# Baseband noise floor of a chopped amplifier with flicker noise

## Setup and result

A CMOS accelerometer interface multiplies its input signal by a square wave $m(t)=\pm1$, amplifies it, and multiplies it by the same $m(t)$ again. The signal meets $m^2=1$. The amplifier noise $v(t)$ enters between the two multiplications, so it is chopped once:

$$y(t)=m(t)\,v(t).$$

Conventions:

- Noise is referred to the amplifier input. Densities are two-sided, with $S(-f)=S(f)$. One-sided densities double both sides of every relation between densities, so ratios are unchanged.
- $V(f)=\int v(t)\,e^{-2\pi i f t}\,dt$.
- $m$ has period $T=1/f_{ch}$ and two equal half-periods. Its switching is instantaneous.
- The amplifier has a flat gain and unlimited bandwidth.
- $S_y$ is the time-averaged density of $y$.

For

$$S(f)=S_0\left(1+\frac{f_k}{|f|}\right)$$

the floor is

$$\boxed{S_y(0)=S_0\left[1+\kappa\,\frac{f_k}{f_{ch}}\right],\qquad \kappa=\frac{7\zeta(3)}{\pi^2}}$$

with $\kappa=$ 0.8526.

## Derivation 1: folding of harmonics

**Step 1. Fourier coefficients.** Take $m=+1$ in the first half-period and $-1$ in the second. With $m(t)=\sum_n c_n e^{2\pi i n f_{ch}t}$ and $\theta=2\pi f_{ch}t$, the odd symmetry of $m$ gives

$$c_n=-\frac{i}{\pi}\int_0^{\pi}\sin n\theta\,d\theta=-\frac{i}{\pi}\,\frac{1-(-1)^n}{n}\quad(n\neq0),\qquad c_0=0.$$

Hence $|c_n|^2=4/(\pi^2n^2)$ for odd $n$, and zero for even $n$.

**Step 2. Frequency shifts.** Multiplication by $m$ gives

$$Y(f)=\sum_n c_n V(f-nf_{ch}).$$

For stationary noise, $\langle V(f)V^*(f')\rangle=S(f)\,\delta(f-f')$. Therefore

$$\langle Y(f)Y^*(f')\rangle=\sum_{n,l}c_nc_l^*\,S(f-nf_{ch})\,\delta\big(f-f'-(n-l)f_{ch}\big).$$

Terms with $n\ne l$ contribute to $\langle y^2(t)\rangle$ oscillations at $(n-l)f_{ch}$, which average to zero over a period. The terms $n=l$ remain:

$$S_y(f)=\sum_{n\ \mathrm{odd}}\frac{4}{\pi^2n^2}\,S(f-nf_{ch}).$$

**Step 3. Limit $f\to0$.** For $|f|\le f_{ch}/2$ and odd $n$, $|f-nf_{ch}|\ge |n|f_{ch}/2$. The flicker terms are then bounded by a constant times $1/|n|^3$, so the series converges uniformly and the limit may be taken term by term. Pairing $n$ with $-n$,

$$S_y(0)=\frac{8}{\pi^2}\sum_{n=1,3,5,\dots}\frac{S(nf_{ch})}{n^2}
=\frac{8S_0}{\pi^2}\left[\sum_{n\ \mathrm{odd}>0}\frac1{n^2}+\frac{f_k}{f_{ch}}\sum_{n\ \mathrm{odd}>0}\frac1{n^3}\right].$$

**Step 4. Sums.** Removing the even terms from $\zeta(p)$ leaves $(1-2^{-p})\zeta(p)$. The two sums are

$$\frac34\,\zeta(2)=\frac{\pi^2}{8},\qquad \frac78\,\zeta(3).$$

Insertion gives the boxed result.

Without chopping the flicker noise keeps rising as $1/|f|$ towards zero frequency, whereas with chopping it levels off at $\kappa f_k/f_{ch}$. The curves show the flicker parts of $S(f)$ and $S_y(f)$, divided by $S_0$, for $f_k=$ 50 kHz and $f_{ch}=$ 500 kHz. Close to $f_{ch}$ the order is reversed, because the $n=1$ term shifts the flicker peak there.

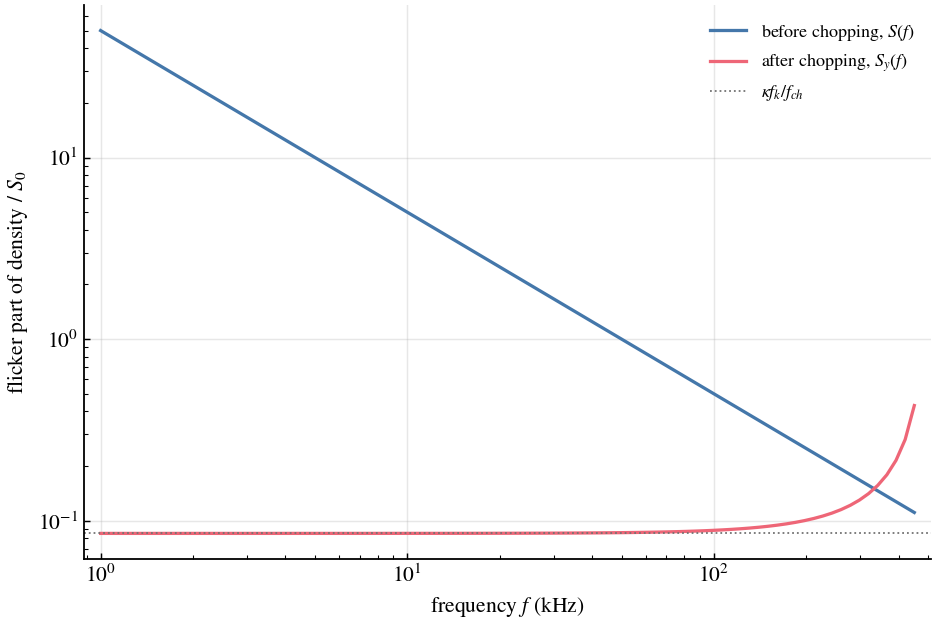

## Derivation 2: relaxation processes in time

**Step 1. Flicker noise as a superposition.** A stationary process with correlation $e^{-\lambda|\tau|}$ has density $2\lambda/(\lambda^2+\omega^2)$, where $\omega=2\pi f$. Since $\int_0^\infty d\lambda/(\lambda^2+\omega^2)=\pi/(2|\omega|)$,

$$\frac1{|f|}=\frac{2\pi}{|\omega|}=\int_0^\infty\frac{2}{\lambda}\,\frac{2\lambda}{\lambda^2+\omega^2}\,d\lambda .$$

The flicker part is thus a sum of independent processes with variance $2S_0f_k\,d\lambda/\lambda$ in the rate interval $d\lambda$. Restrict the rates first to $\lambda_1<\lambda<\lambda_2$, which makes the total variance finite.

**Step 2. Correlation of the square wave.** Shift $m$ by $\tau$, with $0\le\tau\le T/2$. The two copies disagree during a time $2\tau$ per period, so

$$R_m(\tau)=1-\frac{4\tau}{T},\qquad R_m(\tau+T/2)=-R_m(\tau),\qquad R_m(-\tau)=R_m(\tau).$$

The time-averaged correlation of $y$ is $R_v(\tau)R_m(\tau)$, and its integral over all $\tau$ is $S_y(0)$. The white part has $R_v=S_0\delta(\tau)$ and contributes $S_0R_m(0)=S_0$.

**Step 3. One relaxation process.** The sign reversal after each half-period turns the integral into a geometric series:

$$\int_0^\infty e^{-\lambda\tau}R_m\,d\tau
=\frac{\int_0^{T/2}e^{-\lambda\tau}(1-4\tau/T)\,d\tau}{1+e^{-\lambda T/2}}
=\frac1\lambda-\frac{4}{\lambda^2T}\tanh\frac{\lambda T}{4}.$$

Negative $\tau$ doubles this. With $x=\lambda T/4$, a process of unit variance contributes

$$J(\lambda)=\frac2\lambda\left[1-\frac{\tanh x}{x}\right].$$

**Step 4. All rates.** Weight $J$ with $2S_0f_k/\lambda$ and use $d\lambda/\lambda^2=(T/4)\,dx/x^2$. The integrand below tends to $1/3$ at $x\to0$ and falls as $1/x^2$ at large $x$, so the limits $\lambda_1\to0$ and $\lambda_2\to\infty$ exist:

$$S_y(0)=S_0\left[1+\frac{f_k}{f_{ch}}\,K\right],\qquad
K=\int_0^\infty\frac{x-\tanh x}{x^3}\,dx=\frac12\int_0^\infty\frac{\tanh^2x}{x^2}\,dx .$$

The last form follows by parts, with vanishing boundary terms.

**Step 5. The integral $K$.** Let $g(x)=1-\tanh x=2/(e^{2x}+1)$. For $\mathrm{Re}\,s>1$, expansion in powers of $e^{-2x}$ gives

$$G(s)=\int_0^\infty x^{s-1}g(x)\,dx=2^{1-s}\,\Gamma(s)\,(1-2^{1-s})\,\zeta(s).$$

Near $x=0$, $g=1-x+O(x^3)$. Splitting the integral at $x=1$ continues $G$ to $\mathrm{Re}\,s>-3$:

$$G(s)=\int_0^1x^{s-1}(g-1+x)\,dx+\frac1s-\frac1{s+1}+\int_1^\infty x^{s-1}g\,dx .$$

For $-3<\mathrm{Re}\,s<-1$, the two fractions equal $\int_1^\infty x^{s-1}(-1+x)\,dx$. Since $g-1+x=x-\tanh x$, this means $K=G(-2)$.

At $s=-2$ the pole $\Gamma(s)\simeq1/[2(s+2)]$ meets the zero $\zeta(s)\simeq\zeta'(-2)(s+2)$. Hence

$$K=8\cdot\frac12\cdot(1-8)\,\zeta'(-2)=-28\,\zeta'(-2).$$

Riemann's functional equation, $\zeta(s)=2^s\pi^{s-1}\sin(\pi s/2)\,\Gamma(1-s)\,\zeta(1-s)$, differentiated at its zero $s=-2$, gives

$$\zeta'(-2)=-\frac{\zeta(3)}{4\pi^2},\qquad K=\frac{7\zeta(3)}{\pi^2}=\kappa .$$

This is the boxed result, obtained without a sum over chopping harmonics.

## Numbers for the interface

Given: $f_k=$ 50 kHz and $f_{ch}=$ 500 kHz.

| Quantity | Value |
|---|---|
| $f_k/f_{ch}$ | 0.100 |
| $S_y(0)/S_0$ | 1.085 |
| $\sqrt{S_y(0)/S_0}$ | 1.042 |
| Floor above $S_0$, in dB | 0.355 |

- The pair $n=\pm1$ supplies the fraction $8/[7\zeta(3)]$ of the flicker term, or 95.1 %.
- Since $\kappa<1$, the floor lies below the input density $S(f_{ch})=S_0(1+f_k/f_{ch})$. The weights $|c_n|^2$ sum to one, and the higher harmonics sample the flicker spectrum where it is lower.
- An excess $\epsilon=S_y(0)/S_0-1$ requires $f_{ch}=\kappa f_k/\epsilon$. For $\epsilon=$ 2 % and the same $f_k$, this is 2.13 MHz.

## What each route assumes

**Both routes** use the ideal square wave, the flat unlimited amplifier bandwidth, and noise that is stationary to second order and independent of the chopping. Neither needs a Gaussian distribution.

**Derivation 1** assumes that:

- different frequency components of $v$ are uncorrelated;
- $S$ has the stated form around the odd harmonics of $f_{ch}$.

At $f=0$ the sum contains no value of $S$ below $f_{ch}$. A low-frequency cutoff of the flicker law below $f_{ch}$, which makes the noise stationary at low frequency, therefore leaves the floor unchanged. The route needs no model of how flicker noise arises.

**Derivation 2** assumes that:

- the flicker part can be represented by uncorrelated processes with exponential correlations;
- their variance is distributed as $d\lambda/\lambda$, with the limits $\lambda_1\to0$ and $\lambda_2\to\infty$ taken after setting $f=0$.

The representation serves to reproduce the spectrum. Since $S_y(0)$ depends on $v$ through its correlation function alone, the result does not require that the amplifier physically contain such processes.